# Wall angle and critical Dzyaloshinskii–Moriya interaction in a perpendicular GdCo film

## Statement

**Conventions.** A film of thickness $t$ fills $|z|<t/2$. A straight, isolated wall lies normal to $x$ and separates a down domain at negative $x$ from an up domain at positive $x$. The Gd and Co sublattice magnetizations are taken as strictly antiparallel, so one unit vector $\mathbf m$ along the net magnetization describes both. The net magnetization has magnitude $M_s=|M_{\rm Co}-M_{\rm Gd}|$, which vanishes at compensation. The wall profile is

$$m_z=\tanh\frac{x}{\Delta},\qquad m_x=\frac{\cos\varphi}{\cosh(x/\Delta)},\qquad m_y=\frac{\sin\varphi}{\cosh(x/\Delta)} .$$

A Bloch wall has $\cos\varphi=0$ and a Néel wall has $\cos\varphi=\pm1$. The interfacial Dzyaloshinskii–Moriya interaction (DMI) has the energy density $D\,(m_z\partial_x m_x-m_x\partial_x m_z)$, and a field $B$ along $x$ adds $-M_sB\,m_x$.

**Premises.** The profile is uniform through the thickness, $t\ll\Delta$, the anisotropy is uniaxial about $z$, and the field is weak enough to leave the profile and $\Delta$ unchanged.

**Wall energy.** Per unit wall area, to leading order in $t/\Delta$,

$$\sigma(\varphi)=\sigma_0+a\cos^2\varphi-\pi\,(D+M_s\Delta B)\cos\varphi,\qquad a=\frac{\mu_0M_s^2\,t\ln2}{\pi}.$$

Here $\sigma_0$ collects all terms independent of $\varphi$. Without DMI and field, $a$ is the energy gap between the Néel and the Bloch wall.

**Wall angle.** With the critical DMI

$$D_c=\frac{2a}{\pi}=\frac{2\mu_0M_s^2\,t\ln2}{\pi^2},$$

the minimum of $\sigma$ lies at

$$\cos\varphi=\frac{D+M_s\Delta B}{D_c}\quad\text{if }|D+M_s\Delta B|<D_c .$$

Otherwise the wall is fully Néel, with the sign of $D+M_s\Delta B$. At zero field this happens for $|D|\ge D_c$.

**Inversion.** Below saturation the readings follow a straight line $\cos\varphi=c_0+c_1B$, whose coefficients give

$$D=D_c\,c_0,\qquad \Delta=\frac{D_c\,c_1}{M_s}.$$

## Problem

The following data for a GdCo film near magnetic compensation were made for this exercise and rounded as measurements are. The net magnetization is 150 ± 3 kA/m and the thickness is 2.0 ± 0.1 nm. The wall angle was read at five fields:

| $B$ (mT) | $\cos\varphi$ |
|---:|---:|
| -1.2 | 0.05 |
| -0.6 | 0.23 |
| 0 | 0.46 |
| 0.6 | 0.66 |
| 1.2 | 0.85 |

Each cosine has a standard error $s=$ 0.015. All stated errors are standard errors and independent of one another; the fields are taken as free of error. Find $D$ and $\Delta$ with their errors, and the net magnetization below which the wall is fully Néel at zero field.

## Solution

**Line.** The fields sum to zero, so least squares gives

$$c_0=\frac15\sum_i\cos\varphi_i,\qquad c_1=\frac{\sum_iB_i\cos\varphi_i}{\sum_iB_i^2}.$$

The values are $c_0=$ 0.450 and $c_1=$ 0.338 mT⁻¹. The sum of squared residuals divided by $s^2$ is 2.27. This is below 3, the value expected for five readings and two fitted coefficients, so the data give no reason to reject the line.

**Parameters.** The gap is $a=$ 1.25 × 10⁻⁵ J/m² and the critical DMI is $D_c=$ 7.94 × 10⁻⁶ J/m². The inversion then yields:

| Quantity | Value | Standard error |
|---|---:|---:|
| $D$ (J/m²) | 3.57 × 10⁻⁶ | 2.3 × 10⁻⁷ |
| $\Delta$ (nm) | 17.9 | 1.1 |

Since $0<D<D_c$, the zero-field wall is intermediate between Bloch and Néel.

**Approach to compensation.** Let $M_s$ decrease while $D$ and $t$ stay fixed and the premises still hold. Since $D_c\propto M_s^2$, the critical DMI falls to $|D|$ at

$$M_c=M_s\sqrt{|c_0|}.$$

For this model film $M_c=$ 101 kA/m, with a standard error of 2.1 kA/m. At or below this net magnetization the wall is fully Néel without a field. The thickness has cancelled, so its error does not enter $M_c$.

**Two characteristic fields.** The DMI acts on the wall angle like a field

$$B_D=\frac{D}{M_s\Delta}=\frac{c_0}{c_1},$$

here 1.33 mT with a standard error of 0.037 mT. Applying $B=-B_D$ makes the wall a Bloch wall. Saturation in the positive Néel state begins at $B=(1-c_0)/c_1=$ 1.63 mT. This exceeds the largest field in the table, as the use of a straight line requires.

The step from the fitted line to the two characteristic fields is shown by plotting $\cos\varphi$ against $B$, with $M_s=$ 150 kA/m, $t=$ 2.0 nm and the inferred $D$ and $\Delta$ held fixed. The readings lie along the sloping part of the curve, which crosses zero at $B=-B_D$ and becomes flat where the wall is fully Néel.

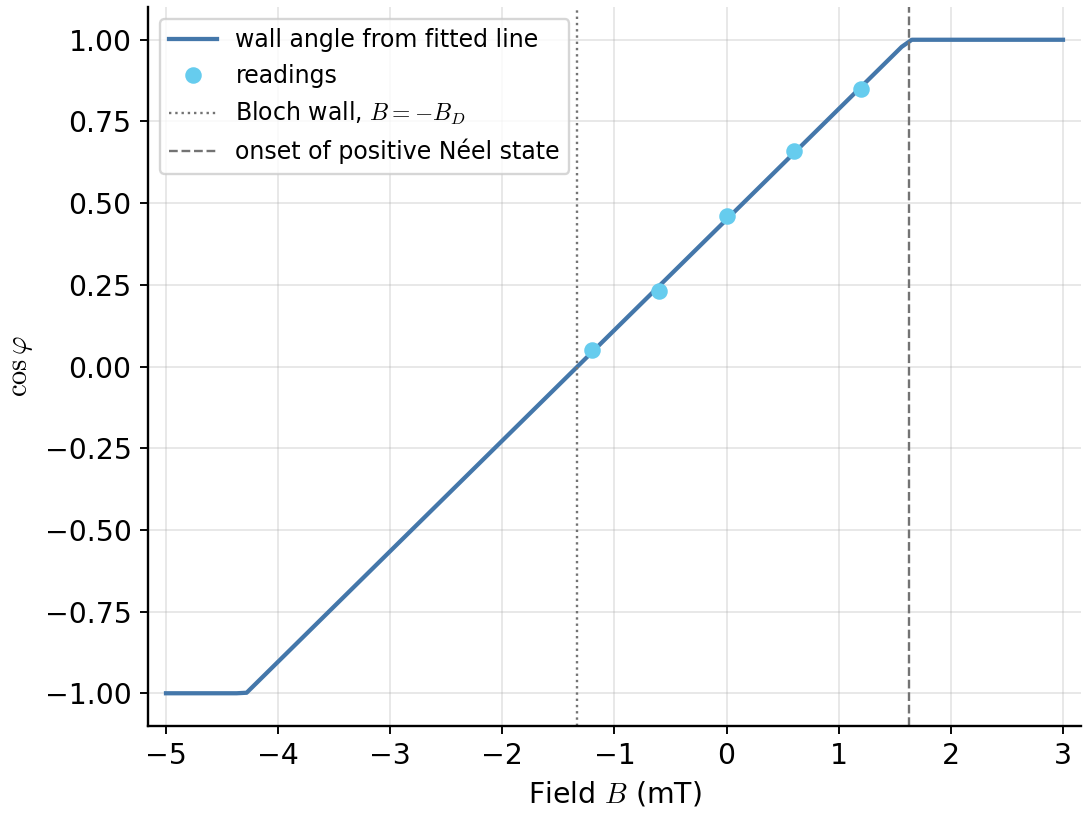

## Proof of the wall energy

**Volume charges.** Take first a magnetization component $M_x=M\cos kx$ in the film, with $k>0$. Writing $\mathbf H=-\nabla\psi$, the potential obeys $\nabla^2\psi=\partial_xM_x$ inside and $\nabla^2\psi=0$ outside. Its solution is

$$\psi=\frac{M\sin kx}{k}\begin{cases}1-e^{-kt/2}\cosh kz,&|z|<t/2,\\[2pt]\sinh(kt/2)\,e^{-k|z|},&|z|>t/2.\end{cases}$$

Both $\psi$ and $\partial_z\psi$ are continuous at the faces, as required when $M_z=0$. Averaging $H_x$ over the thickness gives $-g(kt)M_x$, where

$$g(q)=1-\frac{1-e^{-q}}{q}.$$

The magnetostatic energy density is $-\tfrac12\mu_0\mathbf M\cdot\mathbf H$. By Parseval's theorem, the energy of the volume charges per wall area is therefore

$$\sigma_v=\frac{\mu_0M_s^2}{2}\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,|\hat m_x(k)|^2\,g(|k|t),\qquad \hat m_x(k)=\frac{\pi\Delta\cos\varphi}{\cosh(\pi k\Delta/2)} .$$

With $u=\pi k\Delta/2$ this becomes

$$\sigma_v=\mu_0M_s^2\Delta\cos^2\varphi\int_0^\infty\frac{g(2ut/\pi\Delta)}{\cosh^2u}\,du .$$

For small $q$, $g(q)\to q/2$. Since $\int_0^\infty u\,\cosh^{-2}u\,du=\ln2$, the leading term is

$$\sigma_v=\frac{\mu_0M_s^2\,t\ln2}{\pi}\cos^2\varphi=a\cos^2\varphi .$$

The width $\Delta$ has cancelled from it.

**Surface charges.** The component $m_z$ puts opposite charges on the two faces. Their potential is odd in $z$, so their $H_x$ averages to zero over the thickness and has no cross energy with $m_x$. Their own energy depends on $m_z$ alone and belongs to $\sigma_0$. So do exchange and uniaxial anisotropy, because $\varphi$ is uniform along the wall.

**DMI and field.** For the stated profile,

$$m_z\partial_xm_x-m_x\partial_xm_z=-\frac{\cos\varphi}{\Delta\cosh(x/\Delta)} .$$

Since $\int_{-\infty}^{\infty}dx/\cosh(x/\Delta)=\pi\Delta$, the DMI contributes $-\pi D\cos\varphi$ and the field contributes $-\pi M_s\Delta B\cos\varphi$. This completes $\sigma(\varphi)$.

**Minimum.** Put $c=\cos\varphi$, which ranges over $[-1,1]$. The energy is a parabola in $c$ with positive curvature $2a$ and its vertex at

$$c=\frac{\pi(D+M_s\Delta B)}{2a}=\frac{D+M_s\Delta B}{D_c}.$$

A vertex inside the interval is the minimum. If it lies outside, the nearer end is the minimum, which is a Néel wall.

## Proof of the error formulas

**Errors of the line.** Both coefficients are linear in the readings. Independent errors $s$ give

$$\delta c_0=\frac{s}{\sqrt5},\qquad \delta c_1=\frac{s}{\sqrt{\sum_iB_i^2}} .$$

The covariance of $c_0$ and $c_1$ is proportional to $\sum_iB_i$ and therefore vanishes.

**Errors of the parameters.** The inversion has the scaling $D\propto M_s^2\,t\,c_0$ and $\Delta\propto M_s\,t\,c_1$. Taking logarithmic differentials and adding independent contributions in quadrature gives, to first order in the errors,

$$\left(\frac{\delta D}{D}\right)^2=4\left(\frac{\delta M_s}{M_s}\right)^2+\left(\frac{\delta t}{t}\right)^2+\left(\frac{\delta c_0}{c_0}\right)^2,$$

$$\left(\frac{\delta\Delta}{\Delta}\right)^2=\left(\frac{\delta M_s}{M_s}\right)^2+\left(\frac{\delta t}{t}\right)^2+\left(\frac{\delta c_1}{c_1}\right)^2 .$$

The relative errors are 6.6 percent for $D$ and 5.9 percent for $\Delta$. In both, the thickness is the largest single contribution.

**Correlation.** The shared errors of $M_s$ and $t$ make the two results correlated, with the coefficient

$$\rho=\frac{2(\delta M_s/M_s)^2+(\delta t/t)^2}{(\delta D/D)(\delta\Delta/\Delta)} ,$$

which is 0.86 here. The ratio $B_D=c_0/c_1$ is free of both shared errors, and its relative error follows from

$$\left(\frac{\delta B_D}{B_D}\right)^2=\left(\frac{\delta c_0}{c_0}\right)^2+\left(\frac{\delta c_1}{c_1}\right)^2 .$$

For the threshold magnetization, $M_c\propto M_s\sqrt{c_0}$ gives

$$\left(\frac{\delta M_c}{M_c}\right)^2=\left(\frac{\delta M_s}{M_s}\right)^2+\frac14\left(\frac{\delta c_0}{c_0}\right)^2 .$$

**Finite thickness.** The Taylor bounds of $e^{-q}$ for $q\ge0$ give $q/2-q^2/6\le g(q)\le q/2$. With $\int_0^\infty u^2\cosh^{-2}u\,du=\pi^2/12$, the integral for $\sigma_v$ lies below its leading term by a fraction $\varepsilon$ that obeys

$$0\le\varepsilon\le\frac{\pi}{18\ln2}\,\frac{t}{\Delta}.$$

At the inferred width the bound is 2.81 percent, and the integral itself gives $\varepsilon=$ 2.73 percent. Since $D$ and $\Delta$ are both proportional to $a$, inserting this corrected $a$ once lowers both by the same percentage. The shift is smaller than either relative standard error, and it leaves $B_D$ unchanged.